Vacuum charge-photon coupling of a hole double dot, and how it scales with impedance

Student: I have one hole shared between two dots, and a resonator whose voltage reaches one of the gates. I want the coupling between the hole and a single photon. Where do I start?

Lecturer: With the premises.

(1) The resonator is a lumped, linear, lossless circuit: one metal node, an inductance L from the node to ground, and a total node capacitance C. Its angular frequency is ω_r = 1/√(LC) and its impedance is Z = √(L/C).
(2) All other gates are held at fixed potentials, and the dielectrics are linear.
(3) One mobile hole of charge +e, with e > 0, occupies one state in the left dot or one state in the right dot.
(4) Tunnelling moves the hole between the dots. It puts no charge on the node and does not involve the inductor flux.

The operator τz is +1 for the hole on the left and −1 for the hole on the right, and τx exchanges the two states. The detuning ε is the left energy minus the right energy with the node at zero potential. The tunnel matrix element is t, made real and positive by the choice of phase of one basis state. So

H_dot = (ε/2) τz + t τx.

Student: And the lever arm?

Lecturer: Put the node at potential V and remove the hole. The part of the potential in dot j caused by V, averaged over the hole's density there, is α_j V. That defines α_j. A hole in dot j then has its energy raised by eα_j V, so the detuning changes by

δε = e(α_L − α_R)V = eβV, with β = α_L − α_R.

This β is the differential lever arm. For electrons the sign of δε reverses and its size stays the same.

Student: Then I replace V by the resonator voltage and I am done. Or does the hole also act back on the node? I worry about a term that this shortcut drops.

Lecturer: Let us keep the back-action and see. By Green's reciprocity theorem, a hole in dot j induces the charge −eα_j on the node when the node is grounded. Let Q be the charge on the node, with its origin chosen to absorb the constant contribution of the other gates. Then

Q = CV − eα_j, so V = (Q + eα_j)/C.

With the hole fixed in dot j, adding charge dQ to the node costs the energy V dQ. Integrate from Q = −eα_j, where V = 0:

U = U_j + (Q + eα_j)²/(2C).

Here U_j is the energy with the node at zero potential, and U_L − U_R = ε by the definition of ε. The common part of U_L and U_R shifts all levels equally, so I drop it.

Student: The two dots have different α_j. How do I write that as one operator?

Lecturer: Call the mean lever arm α_m = (α_L + α_R)/2. Then α_j = α_m + (β/2)τz, which gives α_L for τz = +1 and α_R for τz = −1. Define q = Q + eα_m. The node is connected to ground through the inductor, so Q is a continuous variable, and this constant shift leaves its commutators unchanged. The energy of the node becomes

(q + eβτz/2)²/(2C) = q²/(2C) + (eβ/2)(q/C)τz + e²β²/(8C).

The last term used τz² = 1. It is the same number for both dots.

Student: So the back-action I worried about is a constant?

Lecturer: The quadratic part of it is. It changes neither ε nor ω_r. What remains is the bilinear term, which has the form you guessed, with q/C in the role of the voltage.

Student: Now the quantum part. In the vacuum the mean voltage is zero. How can a zero voltage couple to anything?

Lecturer: The coupling is set by a matrix element between photon states, and that does not vanish. Let Φ be the inductor flux, the time integral of the node voltage. The resonator Hamiltonian is

H_r = q²/(2C) + Φ²/(2L), with [Φ, q] = iħ.

Introduce a with [a, a†] = 1 through

q = √(ħ/(2Z)) (a + a†),
Φ = i√(ħZ/2) (a − a†).

First check the commutator. The prefactors multiply to iħ/2, and [a − a†, a + a†] = [a, a†] − [a†, a] = 2. The product is iħ, as required.

Next check the energy. From the definitions, 1/(ZC) = ω_r and Z/L = ω_r. Therefore

q²/(2C) = (ħω_r/4)(a + a†)²,
Φ²/(2L) = −(ħω_r/4)(a − a†)².

In the sum the terms a² and a†² cancel, and the rest is (ħω_r/2)(aa† + a†a) = ħω_r(a†a + 1/2). So a removes one photon.

Student: And the voltage?

Lecturer: Divide q by C and use 1/C = ω_r Z:

q/C = V_0 (a + a†), V_0 = ω_r Z √(ħ/(2Z)) = ω_r √(ħZ/2).

In the vacuum, ⟨0|(a + a†)|0⟩ = 0, but ⟨0|(a + a†)²|0⟩ = 1. The mean of q/C is zero and its root-mean-square value is V_0. The element between zero photons and one photon is also V_0.

Student: Then the interaction is eβV_0 (a + a†)τz, is it not? The detuning moves by eβV.

Lecturer: Look at where ε stands in H_dot. It is multiplied by τz/2, because each dot level moves by half the detuning relative to their mean. The bilinear term carries the same half:

H_int = ħg_c (a + a†)τz, ħg_c = eβV_0/2.

This equation fixes the convention for g_c, which is an angular frequency. I take β positive. A negative β is turned into a positive one by replacing a with −a, which leaves H_r unchanged.

Now insert V_0:

g_c/ω_r = (eβ/(2ħ)) √(ħZ/2) = (β/2) √(e²Z/(2ħ)).

With ħ = h/(2π), e²/(2ħ) = πe²/h. Define the resistance quantum R_K = h/e². Then

g_c/ω_r = (β/2) √(πZ/R_K).

Student: A resonator with an impedance in the kilohm range sounds like a resistor. Should it not be lossy?

Lecturer: Premise (1) contains no resistor. Z is the ratio of the voltage amplitude to the current amplitude in the oscillation. At fixed ω_r, a larger Z puts the same vacuum energy ħω_r/2 on a smaller capacitance C = 1/(ω_r Z). Half of that energy is electric, so C V_0²/2 = ħω_r/4, which returns V_0² = ħω_r²Z/2. The vacuum voltage grows as √Z.

Student: Then the recipe is simple. I leave the capacitance alone, add inductance, Z goes up, and g_c goes up.

Lecturer: Check what happens to ω_r. The ratio g_c/ω_r grows as √Z, but g_c itself is proportional to ω_r√Z. In terms of the circuit elements,

ω_r √Z = L^(−1/2) C^(−1/2) · L^(1/4) C^(−1/4) = L^(−1/4) C^(−3/4).

At fixed C and β, adding inductance lowers g_c, because the frequency falls as L^(−1/2) while √Z rises as L^(1/4). At fixed L and β, reducing C raises g_c as C^(−3/4). To gain the factor √Z at fixed frequency, you must increase L and reduce C by the same factor, so that their product stays put.

Student: Could I raise β instead, as far as I like?

Lecturer: No. Set the node to unit potential and all other conductors to zero. In a linear dielectric without free charge, the maximum principle keeps the potential between 0 and 1. Hence each α_j lies between 0 and 1, and |β| ≤ 1. Within the premises this gives

g_c/ω_r ≤ (1/2) √(πZ/R_K).

Student: Now the detuning. At ε = 0 the hole is shared equally, so it has no mean dipole. Surely the coupling vanishes there?

Lecturer: The mean dipole vanishes, but the photon exchange needs the transition element of τz. Write

E = √(ε² + 4t²), cos θ = ε/E, sin θ = 2t/E.

Then H_dot = (E/2)(cos θ τz + sin θ τx). Define the rotated operators

σz = cos θ τz + sin θ τx,
σx = −sin θ τz + cos θ τx.

Now H_dot = (E/2)σz, so its eigenstates |g⟩ and |e⟩ have energies −E/2 and +E/2. To invert the rotation, form cos θ σz − sin θ σx. The τx terms cancel, and the τz terms add to cos²θ + sin²θ = 1. So

τz = cos θ σz − sin θ σx,
H_int = ħg_c (a + a†)(cos θ σz − sin θ σx).

The σx part flips the qubit. Its strength is

g = g_c sin θ = g_c · 2t/√(ε² + 4t²).

At ε = 0 this equals g_c, its largest value. The σz part, of strength g_c|ε|/E, is the one that vanishes there.

Student: Away from ε = 0 the σz part is present. Does it not spoil the vacuum Rabi splitting?

Lecturer: Tune to resonance, E = ħω_r, and take g_c ≪ ω_r, so that first-order degenerate perturbation theory applies. The states |1, g⟩ and |0, e⟩ then have the same energy without coupling. Inside this pair, the diagonal elements of H_int contain ⟨n|(a + a†)|n⟩ = 0. The σz part therefore drops out at this order. The off-diagonal element is

⟨0, e|H_int|1, g⟩ = ħg_c ⟨0|a|1⟩⟨e|τz|g⟩ = −ħg_c sin θ = −ħg,

with the phases of |g⟩ and |e⟩ chosen so that ⟨e|σx|g⟩ = 1. The matrix with zero diagonal and off-diagonal element −ħg has eigenvalues ±ħg. The two levels are split by 2ħg.

Student: At resonance E is fixed by the photon. Does that simplify g?

Lecturer: Yes. With E = ħω_r, sin θ = 2t/(ħω_r), so

g = (β/2) √(πZ/R_K) · ω_r · 2t/(ħω_r) = β (t/ħ) √(πZ/R_K).

At fixed t, β and Z, the resonant coupling does not depend on ω_r, provided that ħω_r ≥ 2t so that a detuning with E = ħω_r exists.

Student: Let me have numbers for a hole double dot in Ge/SiGe with a granular aluminium resonator.

Lecturer: We treat a model device of that kind. The resonator enters through Z and ω_r, and the double dot through β, t and ε. The given values are Z = 1500 Ω and ω_r/2π = 5 GHz. I assume β = 0.2 and a tunnel splitting 2t/h = 4 GHz. The results belong to this model.

Start with the vacuum voltage:

V_0 = ω_r√(ħZ/2) = 8.84 × 10⁻⁶ V.

With R_K = 25813 Ω, the coupling ratio is

g_c/ω_r = (β/2)√(πZ/R_K) = 0.0427,

and therefore g_c/2π = 214 MHz.

Student: And I bring the qubit into resonance with the detuning?

Lecturer: Yes. The condition E = ħω_r gives

|ε|/h = √((ω_r/2π)² − (2t/h)²) = 3 GHz.

The transverse fraction is 2t/E = 0.800. So the transverse coupling is g/2π = 171 MHz, and the σz part has strength 128 MHz in the same units. The vacuum Rabi splitting is 2g/2π = 342 MHz.

Student: You used first-order perturbation theory for that splitting. Why should I trust it with this coupling ratio?

Lecturer: Diagonalise the model without that step. Take H_r + H_dot + H_int in the original dot basis, keep the photon numbers from 0 to 11, and subtract the second level from the third. The result is 341 MHz. The relative difference from 2g/2π is 0.0015.

The second and third levels approach each other and bend apart near |ε|/h = 3 GHz, where the levels without coupling cross. The curves show the level energies divided by h, without the zero-point energy of the resonator, against positive detuning. Held fixed are Z = 1500 Ω, ω_r/2π = 5 GHz, β = 0.2 and 2t/h = 4 GHz.

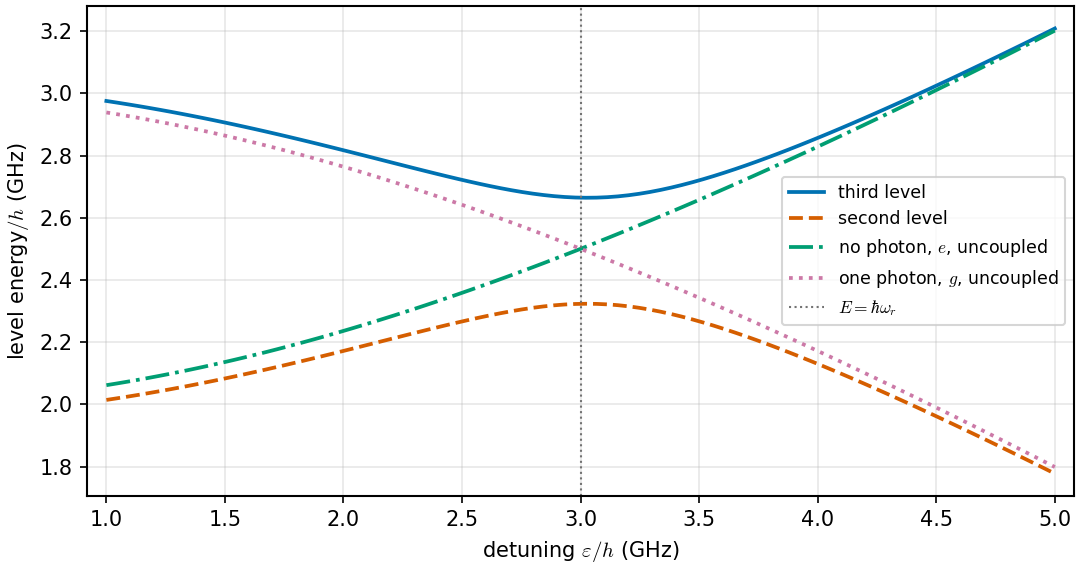

Student: And what did the high impedance buy?

Lecturer: Compare with a resonator of 50 Ω at the same frequency, with the same β and the same dot settings. The coupling scales as √Z, so g_c/2π would be 39.0 MHz. The gain from the higher impedance is a factor √(Z/Z′) = 5.48, where Z′ is the lower impedance. The transverse coupling g gains the same factor, because sin θ is unchanged.